\section*{Silicon consumed per thickness of grown nitride}

\subsection*{Statement}

A nitride film grown on silicon from nitrogen or from ammonia takes its silicon from the substrate, by the overall reactions
\begin{equation}
3\,\mathrm{Si}+2\,\mathrm{N_2}\to\mathrm{Si_3N_4},\qquad
3\,\mathrm{Si}+4\,\mathrm{NH_3}\to\mathrm{Si_3N_4}+6\,\mathrm{H_2}.
\label{eq:reaction}
\end{equation}
Both reactions bind three silicon atoms in one formula unit, and the hydrogen of the second returns to the gas.

The coordinate $z$ points along the outward normal, in the frame in which the unreacted silicon is at rest. The initially bare silicon surface defines $z=0$. After growth the silicon--nitride interface lies at $z=s$ and the outer surface at $z=h$, so that the silicon recession and the film thickness are
\begin{equation}
x_{\mathrm{Si}}=-s,\qquad x_{\mathrm{nit}}=h-s.
\label{eq:geometry}
\end{equation}
Let $M_{\mathrm{Si}}$ and $M_{\mathrm{N}}$ be the molar masses of the atoms, $M_{\mathrm{nit}}=3M_{\mathrm{Si}}+4M_{\mathrm{N}}$ that of the formula unit, and $\rho_{\mathrm{Si}}$ and $\rho_{\mathrm{nit}}$ the mass densities of substrate and film. The molar volumes, per mole of silicon atoms and per mole of $\mathrm{Si_3N_4}$ units, and the mass fraction $w$ of silicon in the film are
\begin{equation}
V_{\mathrm{Si}}=\frac{M_{\mathrm{Si}}}{\rho_{\mathrm{Si}}},\qquad
V_{\mathrm{nit}}=\frac{M_{\mathrm{nit}}}{\rho_{\mathrm{nit}}},\qquad
w=\frac{3M_{\mathrm{Si}}}{M_{\mathrm{nit}}}.
\label{eq:definitions}
\end{equation}
The premises are the following.
\begin{description}
\item[P1] The film is plane, laterally uniform and laterally constrained: it covers the same area as the silicon from which it formed.
\item[P2] A sharp interface separates pure silicon from stoichiometric $\mathrm{Si_3N_4}$, and each phase has a uniform density.
\item[P3] The solid neither loses silicon to the gas nor receives silicon from it.
\item[P4] Thicknesses and densities refer to one state of temperature and stress. The density $\rho_{\mathrm{nit}}$ is that of the film as it stands on the substrate, and $\rho_{\mathrm{Si}}$ is the same before and after growth.
\end{description}
Under P1--P4 the recession is proportional to the film thickness:
\begin{equation}
\boxed{\;x_{\mathrm{Si}}=\kappa\,x_{\mathrm{nit}},\qquad
\kappa=\frac{3V_{\mathrm{Si}}}{V_{\mathrm{nit}}}=w\,\frac{\rho_{\mathrm{nit}}}{\rho_{\mathrm{Si}}}\;}
\label{eq:result}
\end{equation}
The height of the outer surface, the number $\Gamma_{\mathrm{N}}$ of nitrogen atoms bound per unit area and the mass gain $\Delta m$ per unit area are
\begin{equation}
h=(1-\kappa)\,x_{\mathrm{nit}},\qquad
\Gamma_{\mathrm{N}}=\frac{4N_{\mathrm{A}}\,x_{\mathrm{nit}}}{V_{\mathrm{nit}}},\qquad
\Delta m=(1-w)\,\rho_{\mathrm{nit}}\,x_{\mathrm{nit}},
\label{eq:corollaries}
\end{equation}
where $N_{\mathrm{A}}$ is the Avogadro constant. The outer surface therefore lies above the original one when $\kappa<1$, that is, when $\rho_{\mathrm{nit}}<\rho_{\mathrm{Si}}/w$.

\subsection*{Example: a film grown in ammonia}

Take a film of thickness 3~nm and density 3.0~g/cm$^3$, grown in $\mathrm{NH_3}$ at 1100~$^\circ$C, with atomic masses of 28.085~amu for silicon and 14.007~amu for nitrogen. The substrate is given an assumed density of 2.3~g/cm$^3$, and the results that depend on it are those of this model. The thickness and both densities are taken to refer to the growth temperature, which enters Eq.~\eqref{eq:result} through these quantities and has no term of its own.

The molar volumes are 12.2~cm$^3$/mol for the substrate and 46.8~cm$^3$/mol for the film, and the silicon mass fraction is 0.601. Equation~\eqref{eq:result} gives $\kappa$ = 0.783, or about 0.8. The interface thus lies 2.35~nm below the original surface and the outer surface 0.65~nm above it, so that more than half of the film occupies space that was silicon. The film holds 155 nitrogen atoms per nm$^2$, which add a mass of 3.59~mg/m$^2$.

The table repeats the calculation at the same thickness for three further, assumed film densities.
\begin{center}
\begin{tabular}{lcccc}
\hline
Film density & $\rho_{\mathrm{nit}}$ (g/cm$^3$) & $\kappa$ & $x_{\mathrm{Si}}$ (nm) & $h$ (nm)\\
\hline
assumed & 2.6 & 0.679 & 2.04 & 0.96\\
assumed & 2.8 & 0.731 & 2.19 & 0.81\\
given & 3.0 & 0.783 & 2.35 & 0.65\\
assumed & 3.2 & 0.836 & 2.51 & 0.49\\
\hline
\end{tabular}
\end{center}
A denser film of the same thickness contains more silicon and consumes more substrate. In the model the outer surface would stay at $z=0$ for a film density of 3.83~g/cm$^3$, which exceeds every density in the table.

\subsection*{First derivation: counting silicon atoms in two states}

This route compares the state before growth with the state after it and uses the conservation of the number of silicon atoms.

One mole of substrate contains $N_{\mathrm{A}}$ silicon atoms in the volume $V_{\mathrm{Si}}$. One mole of nitride contains $3N_{\mathrm{A}}$ silicon atoms in the volume $V_{\mathrm{nit}}$. By P2 the number densities of silicon in the substrate and in the film are uniform and equal to
\begin{equation}
n_{\mathrm{Si}}=\frac{N_{\mathrm{A}}}{V_{\mathrm{Si}}},\qquad
n_{\mathrm{f}}=\frac{3N_{\mathrm{A}}}{V_{\mathrm{nit}}}.
\label{eq:numberdensities}
\end{equation}

Choose a column of cross-section $A$, fixed to the substrate, with its base at $z=-L$ in silicon that remains unreacted and its top in the gas above the final film. No silicon crosses the base, because the substrate is at rest there. No net amount crosses the side walls, by P1, or the top, by P3. The column therefore holds the same number of silicon atoms in both states.

Before growth all of these atoms lie between $z=-L$ and $z=0$, and their number is
\begin{equation}
\mathcal{N}_0=A\int_{-L}^{0}n_{\mathrm{Si}}\,dz=A\,n_{\mathrm{Si}}L.
\label{eq:before}
\end{equation}
After growth the substrate ends at $z=s$, and the film fills the same cross-section from $s$ to $h$. With Eq.~\eqref{eq:geometry}, and with $n_{\mathrm{Si}}$ unchanged by P4, the number is
\begin{equation}
\mathcal{N}_1=A\int_{-L}^{s}n_{\mathrm{Si}}\,dz+A\int_{s}^{h}n_{\mathrm{f}}\,dz
=A\,n_{\mathrm{Si}}(L-x_{\mathrm{Si}})+A\,n_{\mathrm{f}}\,x_{\mathrm{nit}}.
\label{eq:after}
\end{equation}
In $\mathcal{N}_1=\mathcal{N}_0$ the arbitrary depth $L$ and the area $A$ cancel, which leaves
\begin{equation}
n_{\mathrm{Si}}\,x_{\mathrm{Si}}=n_{\mathrm{f}}\,x_{\mathrm{nit}}.
\label{eq:inventory}
\end{equation}
Insertion of Eqs.~\eqref{eq:numberdensities} and \eqref{eq:definitions} gives
\begin{equation}
\frac{x_{\mathrm{Si}}}{x_{\mathrm{nit}}}
=\frac{3V_{\mathrm{Si}}}{V_{\mathrm{nit}}}
=\frac{3M_{\mathrm{Si}}}{M_{\mathrm{nit}}}\,\frac{\rho_{\mathrm{nit}}}{\rho_{\mathrm{Si}}}
=w\,\frac{\rho_{\mathrm{nit}}}{\rho_{\mathrm{Si}}},
\label{eq:firstresult}
\end{equation}
which is Eq.~\eqref{eq:result}. In the example $n_{\mathrm{Si}}$ is 49.3~nm$^{-3}$ and $n_{\mathrm{f}}$ is 38.6~nm$^{-3}$, and each side of Eq.~\eqref{eq:inventory} amounts to 116 silicon atoms per nm$^2$.

The three relations of Eq.~\eqref{eq:corollaries} follow from the same column. Equation~\eqref{eq:geometry} gives $h=x_{\mathrm{nit}}-x_{\mathrm{Si}}=(1-\kappa)x_{\mathrm{nit}}$. The film holds four nitrogen atoms for every three silicon atoms, so that $\Gamma_{\mathrm{N}}=\tfrac43 n_{\mathrm{f}}x_{\mathrm{nit}}=4N_{\mathrm{A}}x_{\mathrm{nit}}/V_{\mathrm{nit}}$. The mass gain is the mass of the film less that of the silicon it replaces, $\Delta m=\rho_{\mathrm{nit}}x_{\mathrm{nit}}-\rho_{\mathrm{Si}}x_{\mathrm{Si}}=(1-w)\rho_{\mathrm{nit}}x_{\mathrm{nit}}$.

\subsection*{Second derivation: jump conditions at two moving boundaries}

This route follows $s(t)$ and $h(t)$ in time and uses the local balances of total mass and of nitrogen. It takes no equation from the first derivation. A dot denotes a time derivative, and $s(0)=h(0)=0$.

\paragraph{Fields and fluxes.}
The film is described as a network of $\mathrm{Si_3N_4}$ of constant density $\rho_{\mathrm{nit}}$, through which mobile atoms pass. The mobile atoms carry flux but are assigned no stored mass or volume, and new network forms at the two boundaries and not between them. The gas is treated as a source without stored mass. Three mass fluxes, each per unit area and time, describe the transport:
\begin{itemize}
\item $G(t)>0$, the net uptake of nitrogen from the gas, counted toward the substrate;
\item $j(t)$, the flux of mobile nitrogen through the film, counted toward the substrate;
\item $g(t)$, the flux of mobile silicon through the film, counted toward the gas.
\end{itemize}
Hydrogen is not stored in the solid and has no net flux. Since mobile atoms are neither stored nor bound inside the film, $j$ and $g$ do not depend on $z$.

The network moves with a velocity field $\mathbf{v}$. At constant density and without sources its continuity equation reduces to $\nabla\cdot\mathbf{v}=0$. The lateral constraint P1 sets the components along the surface to zero, so that the normal component $v$ obeys
\begin{equation}
\frac{\partial v}{\partial z}=0.
\label{eq:rigid}
\end{equation}
The network thus translates as a rigid body with a velocity $v(t)$ that remains to be found. The densities, and the fluxes in the direction of increasing $z$, are as follows.
\begin{center}
\begin{tabular}{lcccc}
\hline
Region & Mass density & Mass flux & Nitrogen density & Nitrogen flux\\
\hline
gas & $0$ & $-G$ & $0$ & $-G$\\
film & $\rho_{\mathrm{nit}}$ & $\rho_{\mathrm{nit}}v-j+g$ & $(1-w)\rho_{\mathrm{nit}}$ & $(1-w)\rho_{\mathrm{nit}}v-j$\\
substrate & $\rho_{\mathrm{Si}}$ & $0$ & $0$ & $0$\\
\hline
\end{tabular}
\end{center}
The two fluxes in the gas row are equal because, by P3, nitrogen is the whole of the net mass exchanged with the gas.

\paragraph{The jump condition.}
Let a conserved quantity have density $q_-$ and flux $f_-$ below a boundary at $z=\zeta(t)$, and density $q_+$ and flux $f_+$ above it. Between fixed planes $z=a$ and $z=b$ that enclose this boundary and no other, the content per unit area is $q_-(\zeta-a)+q_+(b-\zeta)$. Its rate of change, $(q_--q_+)\dot\zeta$, equals the net inflow $f_--f_+$. Hence
\begin{equation}
(q_+-q_-)\,\dot\zeta=f_+-f_-.
\label{eq:jump}
\end{equation}

At the interface $\zeta=s$, with the film above and the substrate below. Equation~\eqref{eq:jump}, applied to nitrogen and to total mass and rearranged, gives
\begin{equation}
(1-w)\rho_{\mathrm{nit}}\,(v-\dot s)=j,
\label{eq:innerN}
\end{equation}
\begin{equation}
\rho_{\mathrm{nit}}\,(v-\dot s)=j-g-\rho_{\mathrm{Si}}\,\dot s.
\label{eq:innerM}
\end{equation}
At the outer surface $\zeta=h$, with the gas above and the film below, and the same two balances give
\begin{equation}
(1-w)\rho_{\mathrm{nit}}\,(\dot h-v)=G-j,
\label{eq:outerN}
\end{equation}
\begin{equation}
\rho_{\mathrm{nit}}\,(\dot h-v)=G-j+g.
\label{eq:outerM}
\end{equation}
For given $G$ and $j$ these are four linear equations for $\dot s$, $\dot h$, $v$ and $g$.

\paragraph{Solution.}
In the sum of the nitrogen conditions \eqref{eq:innerN} and \eqref{eq:outerN}, both $v$ and $j$ cancel. With $\dot x_{\mathrm{nit}}=\dot h-\dot s$ the growth rate is
\begin{equation}
\dot x_{\mathrm{nit}}=\frac{G}{(1-w)\,\rho_{\mathrm{nit}}}.
\label{eq:growthrate}
\end{equation}
In the sum of the mass conditions \eqref{eq:innerM} and \eqref{eq:outerM}, $v$, $j$ and $g$ cancel, which leaves $\rho_{\mathrm{nit}}\dot x_{\mathrm{nit}}=G+\rho_{\mathrm{Si}}\dot x_{\mathrm{Si}}$. Insertion of Eq.~\eqref{eq:growthrate} gives the recession rate
\begin{equation}
\dot x_{\mathrm{Si}}=\frac{1}{\rho_{\mathrm{Si}}}\left(\frac{G}{1-w}-G\right)
=\frac{w\,G}{(1-w)\,\rho_{\mathrm{Si}}}.
\label{eq:recessionrate}
\end{equation}
Both rates are constant multiples of $G(t)$. The time integral of $G$ is the mass gain $\Delta m$, so that integration from the bare surface yields
\begin{equation}
x_{\mathrm{nit}}=\frac{\Delta m}{(1-w)\,\rho_{\mathrm{nit}}},\qquad
x_{\mathrm{Si}}=\frac{w\,\Delta m}{(1-w)\,\rho_{\mathrm{Si}}}.
\label{eq:integrated}
\end{equation}
The quotient is $x_{\mathrm{Si}}/x_{\mathrm{nit}}=w\rho_{\mathrm{nit}}/\rho_{\mathrm{Si}}$, which by Eq.~\eqref{eq:definitions} equals $3V_{\mathrm{Si}}/V_{\mathrm{nit}}$. This proves Eq.~\eqref{eq:result} for any integrable uptake $G(t)$ and any division of the transport between nitrogen and silicon.

As one growth law, take $G=K/x_{\mathrm{nit}}$ with a constant $K$. Integration of Eq.~\eqref{eq:growthrate} and then of Eq.~\eqref{eq:recessionrate} gives
\begin{equation}
x_{\mathrm{nit}}=\sqrt{\frac{2Kt}{(1-w)\,\rho_{\mathrm{nit}}}},\qquad
x_{\mathrm{Si}}=\frac{w}{\rho_{\mathrm{Si}}}\sqrt{\frac{2K\rho_{\mathrm{nit}}\,t}{1-w}},
\label{eq:parabolic}
\end{equation}
and both $K$ and $t$ cancel in the quotient.

\paragraph{Motion of the network.}
Let $\varphi=j/G$ be the fraction of the nitrogen that is bound at the interface. Equations~\eqref{eq:outerN} and \eqref{eq:outerM} determine $g$, and Eq.~\eqref{eq:innerN} with $\dot s=-\kappa\dot x_{\mathrm{nit}}$ determines $v$:
\begin{equation}
g=\frac{w}{1-w}\,(1-\varphi)\,G,\qquad
v=(\varphi-\kappa)\,\dot x_{\mathrm{nit}}.
\label{eq:velocity}
\end{equation}
For constant $\varphi$ the first plane of nitride, formed at $z=0$, is carried to $z=(\varphi-\kappa)x_{\mathrm{nit}}$. If nitrogen is the moving species, $\varphi=1$, this plane ends at the outer surface. If silicon is the moving species, $\varphi=0$, it ends at the interface. The positions of the two boundaries are the same in both cases, so that the recession at a given thickness does not reveal which species moves.

\subsection*{What each route assumes}

\paragraph{The atom count.}
The first route needs P1--P4 for the initial and final states and for the net exchange between them. It makes no assumption about the transport, the place of reaction or the film density at intermediate times. Nitrogen enters through the composition of the film, so that the result is the same whether the nitrogen comes from $\mathrm{N_2}$, from $\mathrm{NH_3}$ or from a plasma, provided that P1--P4 hold.

The uniform film density of P2 can be dropped in this route. For a stoichiometric film with a density profile $\rho(z)$, the last integral in Eq.~\eqref{eq:after} has the integrand $N_{\mathrm{A}}w\rho(z)/M_{\mathrm{Si}}$, and
\begin{equation}
x_{\mathrm{Si}}=\frac{w}{\rho_{\mathrm{Si}}}\int_s^h\rho(z)\,dz.
\label{eq:graded}
\end{equation}
Equation~\eqref{eq:result} then holds with $\rho_{\mathrm{nit}}$ read as the mean density over the thickness. A densification that conserves the mass of the film leaves this integral, and hence $x_{\mathrm{Si}}$, unchanged, while it lowers $x_{\mathrm{nit}}$ and raises $\kappa$.

\paragraph{The moving boundaries.}
The second route needs P1--P4 at every instant, with densities constant in time. It further assumes that the mobile atoms have no stored mass or volume and that no network forms inside the film. These premises make $v$, $j$ and $g$ independent of $z$, which lets them cancel between the two boundaries. In return the route gives the rates, Eqs.~\eqref{eq:growthrate} and \eqref{eq:recessionrate}, and the motion of the network, Eq.~\eqref{eq:velocity}.

The routes agree because the solid consists of two elements, so that the balances of mass and of nitrogen together imply a balance of silicon. Subtraction of Eq.~\eqref{eq:innerN} from Eq.~\eqref{eq:innerM} displays it at the interface:
\begin{equation}
\rho_{\mathrm{Si}}\,\dot x_{\mathrm{Si}}=w\rho_{\mathrm{nit}}\,(v-\dot s)+g.
\label{eq:localSi}
\end{equation}
The silicon taken from the substrate is either bound there or passed on through the film.

\paragraph{Shared premise: lateral constraint.}
P1 enters the first route as the common area $A$ and the second as Eq.~\eqref{eq:rigid}. If the film formed from an area $A$ instead covered an area $\lambda^2A$, the atom count would read
\begin{equation}
n_{\mathrm{Si}}\,x_{\mathrm{Si}}=\lambda^2 n_{\mathrm{f}}\,x_{\mathrm{nit}},\qquad
\frac{x_{\mathrm{Si}}}{x_{\mathrm{nit}}}=\lambda^2\kappa.
\label{eq:stretch}
\end{equation}
For equal stretch in all three directions, $x_{\mathrm{nit}}/x_{\mathrm{Si}}=\lambda$, so that $\lambda^3=1/\kappa$ and $x_{\mathrm{Si}}/x_{\mathrm{nit}}=\kappa^{1/3}$. With the densities of the example this ratio is 0.922, larger than the constrained value 0.783. The first power of the volume ratio in Eq.~\eqref{eq:result} expresses that the whole change of volume goes into the thickness.

\paragraph{Shared premise: no exchange of silicon.}
P3 closes the top of the column in the first route and fixes the mass flux of the gas in the second. Let a mass $m_{\mathrm{loss}}$ of silicon per unit area leave for the gas. The first route then has $N_{\mathrm{A}}m_{\mathrm{loss}}/M_{\mathrm{Si}}$ added to the right side of Eq.~\eqref{eq:inventory}, and the second has $\dot m_{\mathrm{loss}}$ subtracted from the right side of Eq.~\eqref{eq:outerM}. Both give
\begin{equation}
x_{\mathrm{Si}}=\kappa\,x_{\mathrm{nit}}+\frac{m_{\mathrm{loss}}}{\rho_{\mathrm{Si}}}.
\label{eq:loss}
\end{equation}
A loss of silicon deepens the recession at a given film thickness. A film whose silicon is supplied entirely by the gas has $m_{\mathrm{loss}}=-w\rho_{\mathrm{nit}}x_{\mathrm{nit}}$ and causes no recession.

\paragraph{Shared premise: composition.}
The stoichiometry of P2 enters both routes through $w$. For a uniform film $\mathrm{SiN}_y$ both arguments hold with the silicon mass fraction of that composition, and
\begin{equation}
\kappa(y)=\frac{M_{\mathrm{Si}}}{M_{\mathrm{Si}}+yM_{\mathrm{N}}}\,\frac{\rho_{\mathrm{nit}}}{\rho_{\mathrm{Si}}}.
\label{eq:composition}
\end{equation}
The choice $y=4/3$ returns Eq.~\eqref{eq:result}. For an assumed silicon-rich composition $y$ = 1 at the densities of the example, the ratio rises to 0.870, and the film of thickness 3~nm consumes 2.61~nm of the model substrate.

The plot below shows $x_{\mathrm{Si}}/x_{\mathrm{nit}}$ against the film density, at the assumed substrate density of 2.3~g/cm$^3$, for the constrained stoichiometric film, for equal stretch in all three directions and for the constrained film with $y$ = 1. The two stoichiometric curves cross at 3.83~g/cm$^3$, where the ratio is 1 and the outer surface stays at $z=0$; at lower densities the constrained film consumes less silicon per thickness than the equally stretched one. The silicon-rich line lies above that of Eq.~\eqref{eq:result} throughout and reaches 1 already at 3.45~g/cm$^3$.

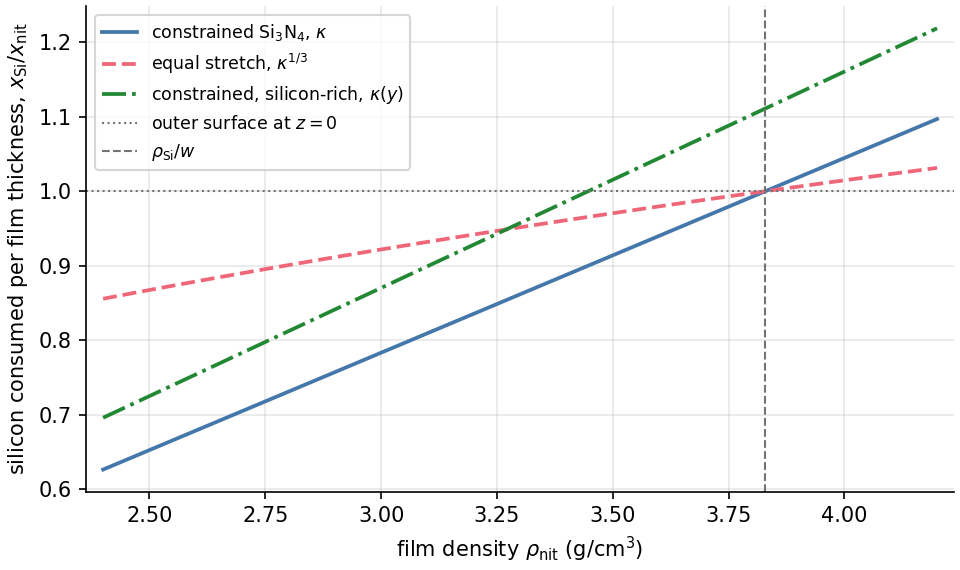

